Work-function variance of a gate with few grains

Problem

A metal gate of area A consists of grains of equal area a. Each grain, independently of the others, has probability f of taking an orientation whose work function lies ΔΦ above that of the remaining orientations.

(a) Show that the area-mean work function fixes the voltage at which the gate induces no net charge on a flat conductor facing it.
(b) Find the mean and the standard deviation of the area-mean work function over an ensemble of gates.
(c) Find its full distribution for a finite number of grains.
(d) Express the standard deviation through the grain diameter and the gate area.
(e) Determine how equal areas and independence enter the result.
(f) Evaluate the results for a model of a square TiN gate with (100) and (111) grains.

Solution

Premises and conventions

P1. The gate face is flat and is covered, without gaps or overlaps, by N whole grains of equal area a. Hence N = A/a is a positive integer, and it is the same for every gate. Grain boundaries have zero area.

P2. The work function is uniform over the face of each grain and takes one of two values, Φ₀ ("low") or Φ₀ + ΔΦ ("high"), with ΔΦ > 0. Neither value depends on the size of the grain or on its neighbours.

P3. Each grain is high with the same probability f, where 0 < f < 1. Thus f is the fraction of high grains in the whole ensemble of gates, while the fraction within one gate is a random quantity.

P4. The orientations of the grains are mutually independent.

Work functions are energies, and q is the positive elementary charge. Angle brackets ⟨X⟩ denote the average of a quantity X over the ensemble of gates, and its variance is Var(X) = ⟨(X − ⟨X⟩)²⟩. With x and y as coordinates in the gate plane, the area-mean work function of one gate is

Φ_G = (1/A) ∫ Φ(x, y) dx dy.   (1)

Two different averages therefore occur. Equation (1) averages over the face of a single gate and gives one number per gate. The brackets average that number over many gates. We seek μ = ⟨Φ_G⟩ and σ = √Var(Φ_G).

(a) The area mean and the induced charge

Step 1. Set up the electrostatic problem.

For this part add three premises. First, the gate face lies at z = t and a flat conductor of uniform work function Φ_C lies at z = 0, with a uniform, charge-free dielectric of permittivity ε between them. Second, the electric field has no normal component on the side walls of the dielectric, which follow the outline of the gate. Third, all grains share one Fermi level, and the work functions are those presented to the dielectric: up to a common constant, the potential energy −qψ of an electron just outside an electrode equals the Fermi energy of that electrode plus its local work function. Here ψ is the electrostatic potential.

A voltage V applied to the gate lowers its Fermi level by qV relative to that of the conductor. Choosing ψ = 0 at z = 0 gives −qψ = −qV + Φ(x, y) − Φ_C at the gate face, that is,

ψ(x, y, t) = V − [Φ(x, y) − Φ_C]/q.   (2)

Inside the dielectric ψ obeys Laplace's equation,

∂²ψ/∂x² + ∂²ψ/∂y² + ∂²ψ/∂z² = 0.   (3)

Step 2. Average over the gate area.

Let Ψ(z) be the area mean of ψ at height z, and integrate (3) over the cross-section at fixed z. By the divergence theorem in the plane, the first two terms give the integral of the normal derivative of ψ around the outline. This vanishes by the side-wall premise, leaving d²Ψ/dz² = 0. So Ψ is linear in z. Its end values are Ψ(0) = 0 and the area mean of (2), and therefore

Ψ(z) = (z/t) [V − (Φ_G − Φ_C)/q].   (4)

Step 3. Apply Gauss's law.

The surface charge density on the conductor is −ε ∂ψ/∂z at z = 0. Its integral over the area is −εA dΨ/dz, so the induced charge is

Q = −(εA/t) [V − (Φ_G − Φ_C)/q].   (5)

This vanishes at the voltage

V₀ = (Φ_G − Φ_C)/q.   (6)

Two gates with different grain patterns but equal Φ_G thus induce the same total charge at every voltage. Since Φ_C is a constant, the standard deviation of V₀ over the ensemble is σ/q.

(b) Mean and standard deviation

Step 4. Reduce the area mean to a count.

Number the grains i = 1, …, N. Define sᵢ = 1 if grain i is high and sᵢ = 0 if it is low. By P2 its work function is

Φᵢ = Φ₀ + ΔΦ sᵢ.   (7)

By P1 the integral in (1) splits into N terms aΦᵢ, and a/A = 1/N. Hence

Φ_G = (1/N) Σᵢ Φᵢ = Φ₀ + ΔΦ k/N,   with k = Σᵢ sᵢ.   (8)

The integer k is the number of high grains in the gate.

Step 5. Find the moments of one grain.

By P3,

⟨sᵢ⟩ = 1·f + 0·(1 − f) = f.

Both possible values of sᵢ equal their own squares, so sᵢ² = sᵢ and ⟨sᵢ²⟩ = f. It follows that

Var(sᵢ) = ⟨sᵢ²⟩ − ⟨sᵢ⟩² = f − f² = f(1 − f).   (9)

Adding a constant to a random quantity leaves its variance unchanged, and multiplying it by ΔΦ multiplies the variance by ΔΦ². By (7), the standard deviation of the work function of a single grain is then

σ₁ = ΔΦ √[f(1 − f)].   (10)

Step 6. Find the ensemble mean.

The average of a sum is the sum of the averages, so ⟨k⟩ = Nf. Inserting this in (8) gives

μ = Φ₀ + f ΔΦ.   (11)

The mean does not depend on N, and P4 was not used to obtain it. Subtracting (11) from (8) gives the deviation of one gate from the mean:

Φ_G − μ = (ΔΦ/N) Σᵢ (sᵢ − f).   (12)

Step 7. Square and average.

The square of (12) is a double sum:

σ² = (ΔΦ²/N²) Σᵢ Σⱼ ⟨(sᵢ − f)(sⱼ − f)⟩.   (13)

It contains N terms with i = j, each equal to f(1 − f) by (9). It also contains N(N − 1) terms with i ≠ j. For these, P4 makes the average of the product equal to the product of the averages:

⟨(sᵢ − f)(sⱼ − f)⟩ = ⟨sᵢ − f⟩⟨sⱼ − f⟩ = 0.

The diagonal terms remain, and they give

σ² = (ΔΦ²/N²) · N f(1 − f) = ΔΦ² f(1 − f)/N.   (14)

Step 8. Insert N = A/a and take the positive root.

σ = ΔΦ √[f(1 − f) a/A].   (15)

This is the required result. No expansion in 1/N was made, so under P1 to P4 it holds for every N ≥ 1. For N = 1 it reduces to the single-grain value (10). It is unchanged when f is replaced by 1 − f, and it tends to zero as f tends to 0 or to 1.

(c) The distribution for a finite number of grains

Step 9. Count the configurations.

By P3 and P4, a specified pattern with k high grains and N − k low grains has probability fᵏ(1 − f)ᴺ⁻ᵏ. The number of such patterns is the number of ways to choose k grains out of N, namely C(N, k) = N!/[k!(N − k)!]. The patterns are mutually exclusive, so their probabilities add:

P(k) = C(N, k) fᵏ (1 − f)ᴺ⁻ᵏ,   k = 0, 1, …, N.   (16)

By the binomial theorem these probabilities sum to [f + (1 − f)]ᴺ = 1. According to (8), Φ_G takes N + 1 equally spaced values from Φ₀ to Φ₀ + ΔΦ. Their spacing δ, and its ratio to the standard deviation (14), are

δ = ΔΦ/N,   δ/σ = 1/√[N f(1 − f)].   (17)

The two end values belong to gates of a single orientation and have probabilities P(0) = (1 − f)ᴺ and P(N) = fᴺ.

Step 10. Obtain the moments from the distribution.

For a real variable θ define M(θ) = ⟨exp[θ(k − Nf)]⟩. Its nth derivative at θ = 0 is the central moment ⟨(k − Nf)ⁿ⟩. Summing over (16) with the binomial theorem gives

M(θ) = exp(−Nfθ) [1 − f + f exp(θ)]ᴺ.

Its logarithm is

K(θ) = N ln[1 − f + f exp(θ)] − Nfθ.   (18)

Differentiating K = ln M gives K″ = M″/M − (M′/M)² and K‴ = M‴/M − 3M′M″/M² + 2(M′/M)³. Because M(0) = 1 and M′(0) = 0, the values K″(0) and K‴(0) are the second and third central moments of k.

To evaluate them, put g(θ) = f exp(θ)/[1 − f + f exp(θ)]. Then g(0) = f, and the quotient rule gives g′ = g(1 − g). Successive derivatives of (18) are

K′ = N(g − f),
K″ = N g(1 − g),
K‴ = N g(1 − g)(1 − 2g).

At θ = 0 these yield

⟨(k − Nf)²⟩ = N f(1 − f),
⟨(k − Nf)³⟩ = N f(1 − f)(1 − 2f).   (19)

Multiplying the second moment by (ΔΦ/N)² reproduces (14). The third moment gives the skewness of Φ_G, in which the positive scale factor ΔΦ/N cancels:

γ = ⟨(Φ_G − μ)³⟩/σ³ = (1 − 2f)/√[N f(1 − f)].   (20)

The skewness is negative for f > 1/2 and positive for f < 1/2. At fixed f, both the relative spacing δ/σ and the magnitude of γ are proportional to 1/√N.

(d) Scaling with grain diameter and gate area

Step 11. Replace the grain area by a length.

Define the grain diameter d as the diameter of the circle that has the area of the grain, so that a = πd²/4. Then √a = (√π/2) d, and (15) becomes

σ = (√π/2) ΔΦ √[f(1 − f)] · d/√A.   (21)

At fixed f and ΔΦ, the standard deviation therefore scales as the grain diameter over the square root of the gate area. Halving d at fixed A halves σ, and dividing A by four at fixed d doubles it, provided that N remains a positive integer as P1 requires. The product

σ√A = σ₁√a   (22)

is independent of the gate area.

For a square gate of side L covered by m × m square grains of side b = L/m, we have N = m², and the result takes the form

σ = σ₁ b/L = σ₁/m.   (23)

Step 12. Draw two bounds.

Completing the square gives f(1 − f) = 1/4 − (f − 1/2)², which is at most 1/4. For any f, therefore,

σ ≤ ΔΦ/(2√N),   (24)

with equality at f = 1/2. Next, by (10) and (14), σ = σ₁/√N. The spread stays at or below a prescribed value σ* if and only if

N ≥ (σ₁/σ*)².   (25)

(e) How equal areas and independence enter

Step 13. Write the variance without these two premises.

Keep P2 and P3, but let the grains have fixed areas aᵢ inside the gate, with weights wᵢ = aᵢ/A that sum to 1. Equation (1) gives Φ_G = Σᵢ wᵢΦᵢ. The mean is still (11), and the deviation from it is ΔΦ Σᵢ wᵢ(sᵢ − f). Define the correlation coefficients

ρᵢⱼ = ⟨(sᵢ − f)(sⱼ − f)⟩/[f(1 − f)],

for which ρᵢᵢ = 1 by (9). Squaring and averaging as in Step 7 gives

Var(Φ_G) = σ₁² Σᵢ Σⱼ wᵢ wⱼ ρᵢⱼ.   (26)

Step 14. Take equal areas with correlated orientations.

Let N ≥ 2, let wᵢ = 1/N, and let every pair of different grains have the same coefficient ρ. The N diagonal terms and N(N − 1) off-diagonal terms of (26) add to

Var(Φ_G) = (σ₁²/N) [1 + (N − 1)ρ].   (27)

For ρ = 0 this is (14). For ρ = 1 it is σ₁², the variance of a single grain.

Now suppose that Nf is an integer and that every gate contains precisely Nf high grains, placed at random. Two given grains are both high with probability f(Nf − 1)/(N − 1). Subtracting f² gives the covariance −f(1 − f)/(N − 1). Thus ρ = −1/(N − 1), and (27) vanishes. The spread (15) consequently comes from the variation of the number of high grains between gates, and this is why P3 defines f as a probability.

Step 15. Take independent orientations with unequal areas.

Under P4 the off-diagonal terms of (26) vanish, so

Var(Φ_G) = σ₁² Σᵢ wᵢ².   (28)

Write wᵢ = 1/N + (wᵢ − 1/N). The bracketed differences sum to zero, so the cross term drops out of the sum of squares:

Σᵢ wᵢ² = 1/N + Σᵢ (wᵢ − 1/N)².   (29)

For a given number of independent grains, equal areas therefore give the smallest variance.

Step 16. Let the gate edges cut the grains.

Place a square gate of side L = mb on an extended square array of independent grains of side b, with its edges parallel to the array. Let it be shifted by ub along x and by vb along y, where u and v lie between 0 and 1. Along x the gate is divided into one strip of width ub, m − 1 strips of width b, and one strip of width (1 − u)b. The squares of these widths, divided by L², sum to

S(u) = [u² + (m − 1) + (1 − u)²]/m² = [m − 2u(1 − u)]/m².   (30)

Each piece of the gate is a rectangle belonging to a different grain, and its weight is the product of its two fractional widths. The sum of squared weights thus factorises, and (28) gives the variance σ₁² S(u) S(v) at fixed shift.

Let u and v be uniformly distributed and independent of each other and of the orientations. The mean μ is the same at every shift, so the total variance is the average of the fixed-shift variances. The integral of 2u(1 − u) from 0 to 1 is 1/3, so S averages to (m − 1/3)/m². The total variance is σ₁² times the square of this average, and its root is

σ_shift = (σ₁/m) [1 − 1/(3m)].   (31)

A random shift thus multiplies the aligned result (23) by 1 − 1/(3m), a factor that rises from 2/3 at m = 1 towards 1 as m grows.

(f) Numerical illustration

Take a square gate of side L = 20 nm, modelled as TiN with (100) and (111) grains that satisfy P1 to P4. The following are assumed parameters of the model, and the results are the model's, not measured properties of TiN.

• The (111) grains are assumed to be the low ones, with Φ₀ = 4.4 eV.
• The (100) grains are assumed to lie higher by ΔΦ = 0.2 eV.
• The probability of a (100) grain is assumed to be f = 0.6.
• The grains are assumed to be squares aligned with the gate, with m = 4 along each edge.

Geometry. The grain side is b = L/m = 5.0 nm, the grain area is a = 25 nm², and the equal-area diameter is d = 5.64 nm. The gate area is A = 400 nm², so the gate holds N = 16 grains.

Mean and spread. Equation (11) gives μ = 4.52 eV. With f(1 − f) = 0.24, equation (10) gives the single-grain spread σ₁ = 98.0 meV. Equation (15) then gives

σ = 0.2 eV × √(0.24/16) = 24.5 meV.

This lies below the bound (24), which is 25 meV. The coefficient (22) is σ√A = 490 meV·nm. In the capacitor of part (a), the voltage V₀ has a standard deviation of 24.5 mV.

Distribution. By (17), the possible values of Φ_G are δ = 12.5 meV apart, which is 0.510 times σ. The mean number of (100) grains is Nf = 9.6, and the skewness (20) is γ = −0.102. Equations (8) and (16) give the following values.

k = 0 to 5: Φ_G ≤ 4.4625 eV, probability 0.0191
k = 6: Φ_G = 4.4750 eV, probability 0.0392
k = 7: Φ_G = 4.4875 eV, probability 0.0840
k = 8: Φ_G = 4.5000 eV, probability 0.1417
k = 9: Φ_G = 4.5125 eV, probability 0.1889
k = 10: Φ_G = 4.5250 eV, probability 0.1983
k = 11: Φ_G = 4.5375 eV, probability 0.1623
k = 12: Φ_G = 4.5500 eV, probability 0.1014
k = 13: Φ_G = 4.5625 eV, probability 0.0468
k = 14 to N: Φ_G ≥ 4.5750 eV, probability 0.0183

Summing P(k)(Φ_G − μ)² over all N + 1 values and taking the root gives 24.5 meV, in agreement with (15). A gate made entirely of (100) grains has probability 2.82 × 10⁻⁴, and one made entirely of (111) grains has probability 4.29 × 10⁻⁷.

A gate departs from μ by more than 50 meV when k < 5.60 or k > 13.6. These cases are the first and last entries of the list, and together they have probability 0.0375.

Position of the gate. If the same gate is placed at random on the grain array, (31) multiplies σ by 0.917 and gives σ_shift = 22.5 meV.

Grain size for a prescribed spread. To reach σ* = 10 meV with aligned grains and the same f and ΔΦ, condition (25) requires N ≥ 96. The smallest square array that meets it has m = 10. Reducing the grain side from 5.0 nm to 2.0 nm in the 20 nm gate thus lowers the standard deviation of the area-mean work function from 24.5 meV to 9.80 meV.

The random shift of Step 16 matters most for gates with few grains, as the plot of the aligned spread (23) and the shifted spread (31) against m shows for f = 0.6 and ΔΦ = 0.2 eV; only integer values of m describe a gate. On the logarithmic axes the aligned result is a straight line of slope −1 that starts from σ₁ = 98.0 meV, while the shifted result starts at 2/3 of that value and approaches the line from below. For both, the smallest integer that brings the spread below σ* = 10 meV is m = 10.

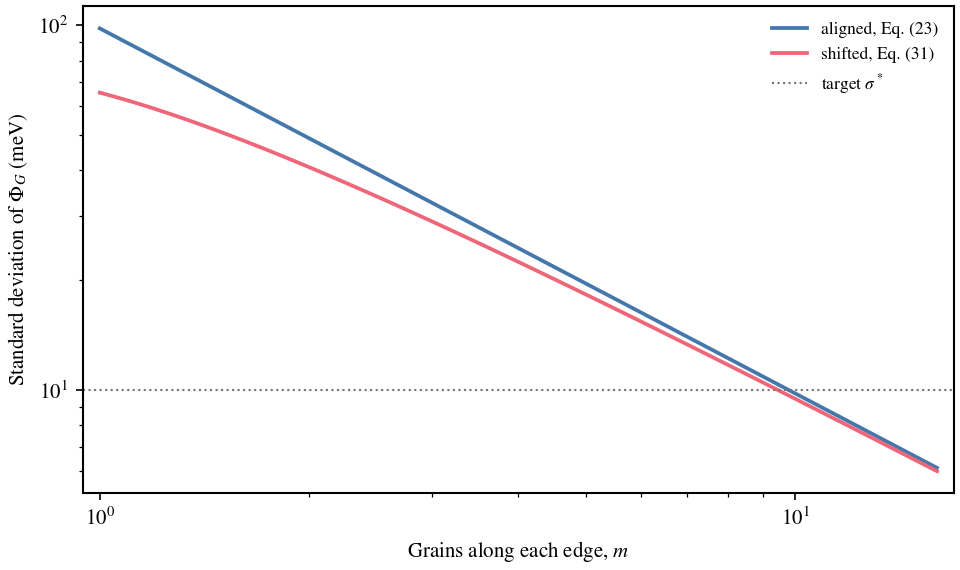

